Dear colleague,

The Korhonen equation for the stress in a confined line assumes that the vacancies are in equilibrium with the local stress. I show here where that assumption enters, and that dropping it delays the stress at the blocked end of a long line by a time which, to first order, is independent of the current. I then evaluate this delay for a model Cu line.

**The model**

Let the line occupy $x\ge 0$ at uniform temperature $T$, with a cathode end at $x=0$ that blocks the flow of matter. The stress $\sigma$ is hydrostatic and positive in tension. Vacancies have concentration $C$ and constant diffusivity $D_v$. A lattice site has volume $\Omega$ whether filled or empty (zero relaxation volume), so a stress gradient exerts no force on a vacancy. The electron wind pushes vacancies toward the cathode with a force $F=Z^*e\rho j$, where $Z^*$ is the magnitude of the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j$ the magnitude of the current density. With $k$ the Boltzmann constant, the vacancy flux $J$ and the vacancy balance are

$$J=-D_v\left(\partial_xC+\frac{CF}{kT}\right),\qquad \partial_tC+\partial_xJ=G .$$

Here $G$ is the net rate per volume at which vacancies are created. Each creation adds a lattice site, and the confinement turns the added volume into compression through an effective modulus $B$. I take the sources and sinks to restore equilibrium with a relaxation time $\tau$:

$$\partial_t\sigma=-B\Omega G,\qquad G=\frac{C_{\rm eq}-C}{\tau},\qquad C_{\rm eq}=C_0\,e^{\Omega\sigma/kT}.$$

The current starts at $t=0$, when $\sigma=0$ and $C=C_0$. With the vacancy site fraction $X=C_0\Omega$, define

$$u=\frac{C-C_0}{C_0},\qquad s=\frac{\Omega\sigma}{kT},\qquad g=\frac{F}{kT},\qquad q=\frac{XB\Omega}{kT}.$$

I work to first order in $F$, with $|u|,|s|\ll1$. The stress equation then reads $\partial_ts=-qG/C_0=q(u-s)/\tau$. Eliminating $G$ from the balance and solving the stress equation for $u$ gives

$$\partial_tu+\frac1q\,\partial_ts=D_v\,\partial_x^2u, \tag{1}$$

$$u=s+\theta\,\partial_ts,\qquad \theta=\frac{\tau}{q}. \tag{2}$$

Zero flux at the end means $\partial_xu=-g$ at $x=0$, and $u$ vanishes far from it.

**Where local equilibrium enters**

Equation (1) contains no $\tau$. The assumption enters when (2) is replaced by $u=s$, the limit $\tau\to0$. Equation (1) then becomes

$$\partial_ts=\kappa\,\partial_x^2s,\qquad \kappa=\frac{D_vq}{1+q}. \tag{3}$$

For $q\ll1$ this is the Korhonen equation, with $\kappa=D_vq=XD_vB\Omega/kT$.

The discarded term shows that the stress must change slowly on the scale $\theta=\tau/q$, which for $q\ll1$ is much longer than $\tau$. The reason is that raising $s$ by $\delta s$ requires the sinks to absorb $C_0\,\delta s/q$ vacancies per volume, whereas they absorb at the rate $C_0(u-s)/\tau$. In a steady state (2) gives $u=s$ for any $\tau$, so the assumption affects the transient and leaves the zero-flux stress gradient $-F/\Omega$ unchanged.

**The first correction**

Keep $\tau$ finite and take Laplace transforms in time, marked by a tilde, with variable $p$. Equation (2) gives $\tilde s=\tilde u/(1+p\theta)$, and (1) becomes

$$\partial_x^2\tilde u=K^2\tilde u,\qquad K^2=\frac{p}{\kappa}\,\frac{1+p\theta'}{1+p\theta},\qquad \theta'=\frac{\tau}{1+q}.$$

The decaying solution that meets the end condition is $\tilde u=g\,e^{-Kx}/(pK)$. At the cathode, therefore,

$$\tilde s(0,p)=\frac{g\sqrt\kappa}{p^{3/2}}\,\frac{1}{\sqrt{(1+p\theta)(1+p\theta')}}. \tag{4}$$

The first factor is the transform of the end stress under local equilibrium,

$$s_0(t)=2g\sqrt{\kappa t/\pi}.$$

The factor $(1+p\theta)^{-1/2}$ is the transform of $e^{-t/\theta}/\sqrt{\pi\theta t}$, a positive function with unit integral and mean $\theta/2$; the same holds with $\theta'$. By the convolution theorem,

$$s(0,t)=\int_0^t W(t')\,s_0(t-t')\,dt', \tag{5}$$

where $W$, the convolution of these two functions, is a normalised distribution of delays. Since $s_0$ increases with time, finite $\tau$ lowers the end stress at every $t>0$. Means add under convolution, so the mean delay is

$$t_d=\frac{\theta+\theta'}{2}=\frac{\tau\,(1+2q)}{2q\,(1+q)}. \tag{6}$$

Because $\theta'<\theta$, $W$ decays exponentially on the scale $\theta$. For $t\gg\theta$ we may expand $s_0(t-t')$ in $t'$, which gives

$$s(0,t)=s_0(t)\left[1-\frac{t_d}{2t}+O\!\left(\frac{\theta^2}{t^2}\right)\right].$$

To this order the stress is $s_0(t-t_d)$: the local-equilibrium curve, shifted later by $t_d$.

Suppose you record the time $t_*$ at which the end stress reaches a threshold $\sigma_*$. In terms of the length $\Lambda=\sigma_*\Omega/F$, the threshold is $s=g\Lambda$. For $t_0\gg\theta$,

$$t_*\simeq t_0+t_d,\qquad t_0=\frac{\pi\Lambda^2}{4\kappa}.$$

At fixed temperature $t_0\propto j^{-2}$, so your plot of $t_*$ against $j^{-2}$ approaches a straight line with intercept $t_d$. With the relaxation length $\ell=\sqrt{D_v\tau}$, the relative correction is

$$\frac{t_d}{t_0}=\frac{2}{\pi}\,\frac{1+2q}{(1+q)^2}\,\frac{\ell^2}{\Lambda^2}. \tag{7}$$

For $q\ll1$ it is set by the ratio $\ell/\Lambda$, and it grows as $j^2$.

To check the expansion, let $q\to0$ at fixed $\kappa$ and $\theta$, so that $\theta'\to0$. The substitution $t'=t\sin^2\varphi$ turns (5) into modified Bessel functions:

$$s(0,t)=g\sqrt{\frac{\kappa}{\theta}}\;t\,e^{-\zeta}\left[I_0(\zeta)+I_1(\zeta)\right],\qquad \zeta=\frac{t}{2\theta}. \tag{8}$$

For $t\ll\theta$ this stress grows linearly in time, so a threshold reached that early gives $t_*\propto j^{-1}$ in place of $j^{-2}$.

**The size in a model Cu line**

To obtain $\tau$, let the sinks be two planes parallel to the line axis, at $y=\pm d/2$. Each absorbs a flux $(D_v/b)(C-C_{\rm eq})$, where the length $b$ measures the resistance to attachment and $b=0$ is a perfect sink. For a uniform supply $S$ of vacancies per volume and time, the steady transverse profile is

$$C-C_{\rm eq}=\frac{S}{D_v}\left(\frac{d^2}{8}-\frac{y^2}{2}+\frac{bd}{2}\right).$$

I identify its average over $y$ with $S\tau$, which gives

$$\ell^2=D_v\tau=\frac{d^2}{12}+\frac{bd}{2}.$$

Take an operating temperature of 378 K and a current density of 10⁶ A/cm². I hold each slice of the line at fixed volume, so that $B$ is the bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values for Cu listed by Blaschke, $C_{11}$ = 168.3 GPa and $C_{12}$ = 121.2 GPa, which I use unchanged at $T$, give $B$ = 136.9 GPa.

The remaining parameters are assumed, so the results belong to the model: $\Omega$ = 0.012 nm³, $X$ = 10⁻⁷, $D_v$ = 10⁻¹² m²/s, $Z^*$ = 4, $\rho$ = 2.5 × 10⁻⁸ Ω m, $d$ = 100 nm, $\sigma_*$ = 40 MPa, and the values of $b$ in the table.

They give $q$ = 3.15 × 10⁻⁵, $\kappa$ = 3.15 × 10⁻¹⁷ m²/s and $\Lambda$ = 3.00 µm. The threshold corresponds to $s$ = 0.092, and under local equilibrium it is reached at $t_0$ = 2.24 × 10⁵ s. Equations (6) and (7) yield:

| $b$ (µm) | $\ell$ (nm) | $\tau$ (s) | $t_d$ (s) | $t_d/t_0$ |
|---|---|---|---|---|
| 0 | 28.9 | 8.33 × 10⁻⁴ | 13.2 | 5.91 × 10⁻⁵ |
| 10 | 708 | 0.501 | 7960 | 0.0355 |
| 100 | 2240 | 5.00 | 7.94 × 10⁴ | 0.355 |

Solving (8) for the threshold time gives $t_*-t_0$ = 8110 s for the second row and 9.12 × 10⁴ s for the third. These exceed the first-order delays by 1.9% and 15%.

How would the delay appear in your plot of $t_*$ against $j^{-2}$? For $b$ = 100 µm, with only the current varied, the figure shows that at low current the solution of (8) approaches the line $t_0+t_d$, which runs parallel to the local-equilibrium line and has the intercept $t_d$ = 7.94 × 10⁴ s. At high current the threshold is reached before the expansion holds, and the curve bends down toward the origin as $t_*\propto j^{-1}$, so the intercept must be extrapolated from the low-current side.

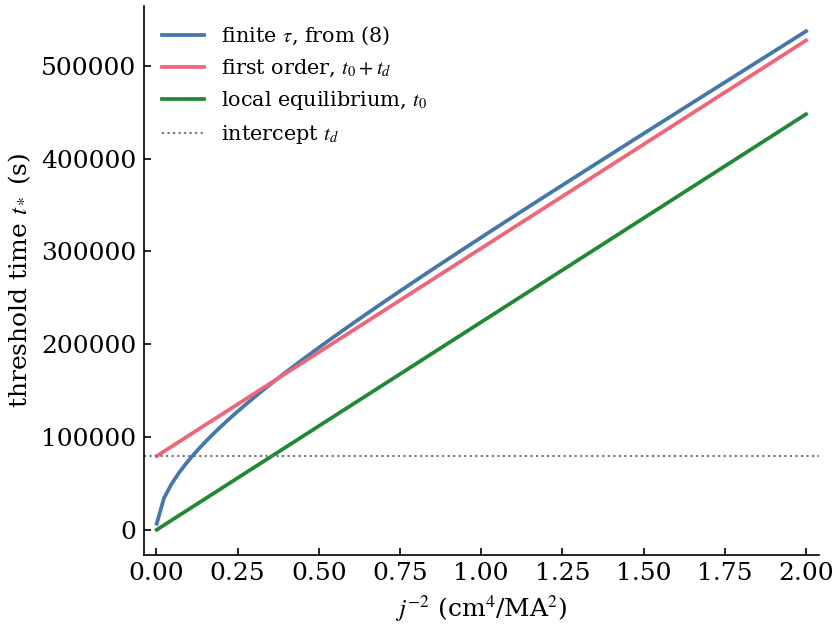

With perfect sinks the relative correction to the threshold time is 5.91 × 10⁻⁵. This is 1.9 times the relative correction $q$ that comes from keeping the factor $1+q$ in (3). At this current and threshold, the first-order delay stays below one per cent of $t_0$ as long as $\ell$ is below 375 nm, that is, as long as the attachment length $b$ is below 2.80 µm.